**Crossover from thermal to recombination-enhanced glide**

A stacking fault in a silicon carbide drift layer grows when the partial dislocation at its border glides outward. The problems below treat a silicon-core partial, whose core is terminated by silicon atoms, as a row of identical active sites. At each site a segment of the partial can jump forward over a barrier E. Two routes lead over the barrier: thermal activation alone, and activation helped by the energy of an electron–hole recombination at the site.

Conventions: k is Boltzmann's constant, T the lattice temperature and q > 0 the elementary charge. R is the number of recombination events per active site and unit time. All jump rates are mean rates per site. The name "enhanced" refers to jumps triggered by a recombination event, and "dominates" means that a route supplies more than half of the forward jumps.

**Problem 1. The rate of enhanced jumps**

Jumps that no recombination event triggers occur at the rate

Γ_th = ν exp(−E/kT),

where ν is the attempt frequency. Each recombination event delivers, with probability η, an energy ΔE < E to the vibrational mode that leads over the forward barrier. This mode is a classical harmonic oscillator, in thermal equilibrium just before each event. A delivery triggers one jump if it brings the energy of the mode to at least E, and none otherwise. Find the rate Γ_en of enhanced jumps.

**Solution.** Let the mode have mass m, angular frequency ω, coordinate x and momentum p. The curve of constant energy ε,

p²/(2m) + mω²x²/2 = ε,

is an ellipse in the phase plane with semi-axes √(2mε) and √(2ε/(mω²)). Its area is 2πε/ω. Equal intervals of energy therefore cover equal areas, and the Boltzmann factor alone fixes the shape of the energy distribution. After normalisation,

w(ε) = (1/kT) exp(−ε/kT), ε ≥ 0.

A delivery succeeds if ε + ΔE ≥ E, that is, if ε ≥ E − ΔE. Since ΔE < E, this lower limit is positive, and the probability of success is

P = ∫ from E−ΔE to ∞ of w(ε) dε = exp[−(E − ΔE)/kT].

There are R events per unit time. A fraction η of them delivers energy to the mode, and a fraction P of these deliveries succeeds. Hence

Γ_en = ηR exp[−(E − ΔE)/kT].

The factor ηR takes the place of the attempt frequency, and the barrier is lowered by ΔE.

**Problem 2. The crossover rate**

Find the recombination rate R* above which enhanced jumps dominate. Express the share of enhanced jumps through R and R*. What replaces the result if ΔE ≥ E?

**Solution.** The total forward rate is the sum of the two mean rates:

Γ = ν exp(−E/kT) + ηR exp[−(E − ΔE)/kT].

The ratio of its terms is

Γ_en/Γ_th = (ηR/ν) exp(ΔE/kT).

The barrier E has cancelled. The ratio exceeds 1 when R > R*, with

R* = (ν/η) exp(−ΔE/kT).

In terms of this rate, Γ_en/Γ_th = R/R*, so that the share of enhanced jumps is

s = Γ_en/Γ = R/(R + R*).

It equals 1/2 at R = R*. The total rate takes the compact form

Γ = ν exp(−E/kT) (1 + R/R*).

If ΔE ≥ E, each delivery succeeds, whatever the thermal energy of the mode. Then P = 1 and Γ_en = ηR. Equating this to Γ_th gives the crossover rate (ν/η) exp(−E/kT). The two expressions agree at ΔE = E. The condition ΔE < E thus decides which energy stands in the exponent.

**Problem 3. Does the driving force shift the crossover?**

A forward jump advances the segment by a distance a and lowers the energy of the system by w > 0. The backward barrier is then E + w. Let backward jumps have the same ν, η and ΔE, with a vibrational mode of their own that obeys the premises of Problem 1. Find the mean glide velocity v and decide whether w changes R*.

**Solution.** Replacing E by E + w in both terms of Γ gives the backward rate. Each term acquires the same factor exp(−w/kT):

Γ_back = Γ exp(−w/kT).

The mean velocity is the jump distance times the difference of the rates:

v = a(Γ − Γ_back)
 = aν exp(−E/kT) (1 + R/R*) [1 − exp(−w/kT)].

The bracket with w multiplies the thermal and the enhanced contributions alike. Their ratio in the velocity is again R/R*, and the crossover stays where it was.

The formula also separates two roles. Recombination multiplies the velocity by 1 + R/R*, while w gives it a direction. In the limit w → 0 the velocity vanishes for every finite R, because forward and backward jumps are then equally frequent.

**Problem 4. Temperature at a fixed recombination rate**

Let ν, η, E, ΔE and R be independent of temperature. Find (a) the apparent activation energy of the forward rate, E_app = −∂ ln Γ/∂(1/kT), and (b) the temperature T_c at which the two routes contribute equally.

**Solution.** (a) With b = 1/kT, the derivatives of the two terms are

−∂Γ_th/∂b = EΓ_th,
−∂Γ_en/∂b = (E − ΔE)Γ_en.

Dividing their sum by Γ gives the average barrier, weighted by the rates:

E_app = [EΓ_th + (E − ΔE)Γ_en]/Γ = E − sΔE = E − ΔE R/(R + R*).

For R much smaller than R* this tends to E, and for R much larger than R* it tends to E − ΔE. At the crossover it equals E − ΔE/2. An Arrhenius plot of Γ therefore bends through the crossover, and its local slope gives neither of the two barriers there.

(b) Setting R = R*(T_c) and taking the logarithm gives

ΔE/(kT_c) = ln[ν/(ηR)],

T_c = ΔE / {k ln[ν/(ηR)]}, for ηR < ν.

To find the dominant route on each side, differentiate the crossover rate:

d ln R*/dT = ΔE/(kT²) > 0.

R* rises with temperature. Enhanced jumps dominate below T_c, and thermal jumps dominate above it. If ηR ≥ ν, then R ≥ ν/η > R* at every finite temperature, and there is no crossover.

**Problem 5. From the site to the forward current**

Forward bias fills an undoped drift layer of thickness d with electrons and holes of equal, uniform density n. Each active site holds at most one electron. An empty site captures an electron at the rate c_n n, and an occupied site captures a hole at the rate c_p n. Thermal emission from the site is left out of the model. Electrons enter the layer from the n side alone and holes from the p side alone, and the carriers recombine inside the layer with a lifetime τ. Find R as a function of the current density J, and the crossover current density J*.

**Solution.** Let f be the mean occupation of the site. In the steady state, electrons and holes are captured equally often:

c_n n(1 − f) = c_p n f, so f = c_n/(c_n + c_p).

Each hole captured by an occupied site completes one recombination event. The event rate is

R = c_p n f = Cn, with C = c_n c_p/(c_n + c_p).

The layer recombines n/τ pairs per unit volume and time. Each pair requires one electron from the n side and one hole from the p side, so that one charge q passes through the diode per pair. Integration over the thickness gives

J = qnd/τ.

Eliminating n yields

R = CτJ/(qd).

The crossover current density follows from R = R*:

J* = qdR*/(Cτ) = [qd/(Cτ)] (ν/η) exp(−ΔE/kT).

Because R is proportional to J, R/R* = J/J*. At a given current density, a longer lifetime means a higher carrier density and therefore a lower J*.

**Problem 6. A silicon-core partial at 500 K under forward bias**

Apply the results to a model silicon-core partial at T = 500 K in a diode that carries J = 100 A/cm². The following parameters are assumed:

- barrier E = 1.4 eV and delivered energy ΔE = 1.0 eV
- attempt frequency ν = 10¹³ s⁻¹ and delivery probability η = 0.001
- capture coefficients c_n = 2 × 10⁻⁹ cm³/s and c_p = 10⁻⁹ cm³/s
- layer thickness d = 0.001 cm and lifetime τ = 10⁻⁷ s
- jump distance a = 0.3 nm and energy release w = 0.02 eV

All of them are taken as independent of temperature. Find (a) the crossover values R* and J*, (b) the dominant route and the glide velocity, (c) the apparent activation energy and T_c, and (d) the effect on R* of a delivered energy larger by 0.1 eV.

**Solution.** (a) The thermal energy is kT = 0.04309 eV. The crossover rate is

R* = (ν/η) exp(−ΔE/kT) = 8.33 × 10⁵ s⁻¹ per site.

The capture coefficients combine to C = 6.67 × 10⁻¹⁰ cm³/s. The carrier density at the crossover is n* = R*/C = 1.25 × 10¹⁵ cm⁻³, and the current density is

J* = qdn*/τ = 2.00 A/cm².

(b) At the stated current density the layer contains

n = Jτ/(qd) = 6.24 × 10¹⁶ cm⁻³,

and each active site sees

R = Cn = 4.16 × 10⁷ s⁻¹.

This exceeds R*, with R/R* = 50.0. The forward rates are

Γ_th = 0.0774 s⁻¹,
Γ_en = 3.87 s⁻¹.

Enhanced jumps make up a share s = 0.980 of the forward jumps, so recombination-enhanced glide dominates. The net velocity is

v = a(Γ_th + Γ_en)[1 − exp(−w/kT)] = 0.439 nm/s.

With the same w but no recombination, the velocity would be 0.00862 nm/s.

(c) At fixed J the rate R is fixed as well, since C, τ and d do not depend on temperature. The apparent activation energy at 500 K is

E_app = E − sΔE = 0.420 eV,

and the routes contribute equally at

T_c = ΔE/{k ln[ν/(ηR)]} = 601 K.

The forward jump rate Γ and its two parts, Γ_th and Γ_en, are plotted on a logarithmic scale against the inverse temperature, with J held at 100 A/cm² and the assumed parameters unchanged. The two parts are straight lines that cross at T_c. Γ bends there from the steep thermal line on the hot side, at the left, to the flatter enhanced line on the cold side.

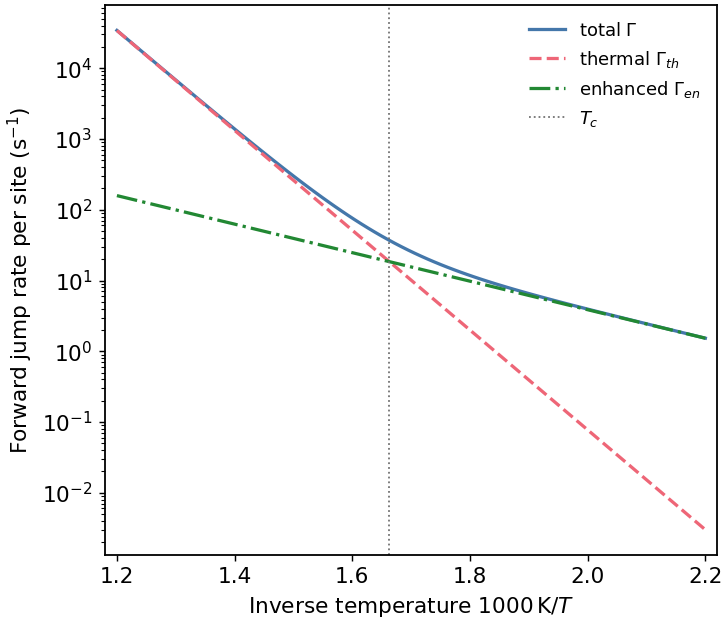

The operating temperature lies below T_c, in agreement with the dominance found in (b). The same conclusion can be read from the crossover current density at three temperatures:

| T (K) | R* (s⁻¹ per site) | J* (A/cm²) | dominant route at 100 A/cm² |
|---|---|---|---|
| 400 | 2520 | 0.00604 | enhanced |
| 500 | 8.33 × 10⁵ | 2.00 | enhanced |
| 700 | 6.31 × 10⁸ | 1520 | thermal |

(d) Raising ΔE by δ, with ΔE + δ still below E, divides R* by exp(δ/kT). For δ = 0.1 eV at 500 K the divisor is 10.2. J* is divided by the same number, because it is proportional to R*. A change in η, by contrast, enters as its inverse first power: doubling η halves both crossover values.

For this model partial, the operating condition can thus be stated in two equivalent ways: R > R* at the active site, or J > J* at the terminals of the diode.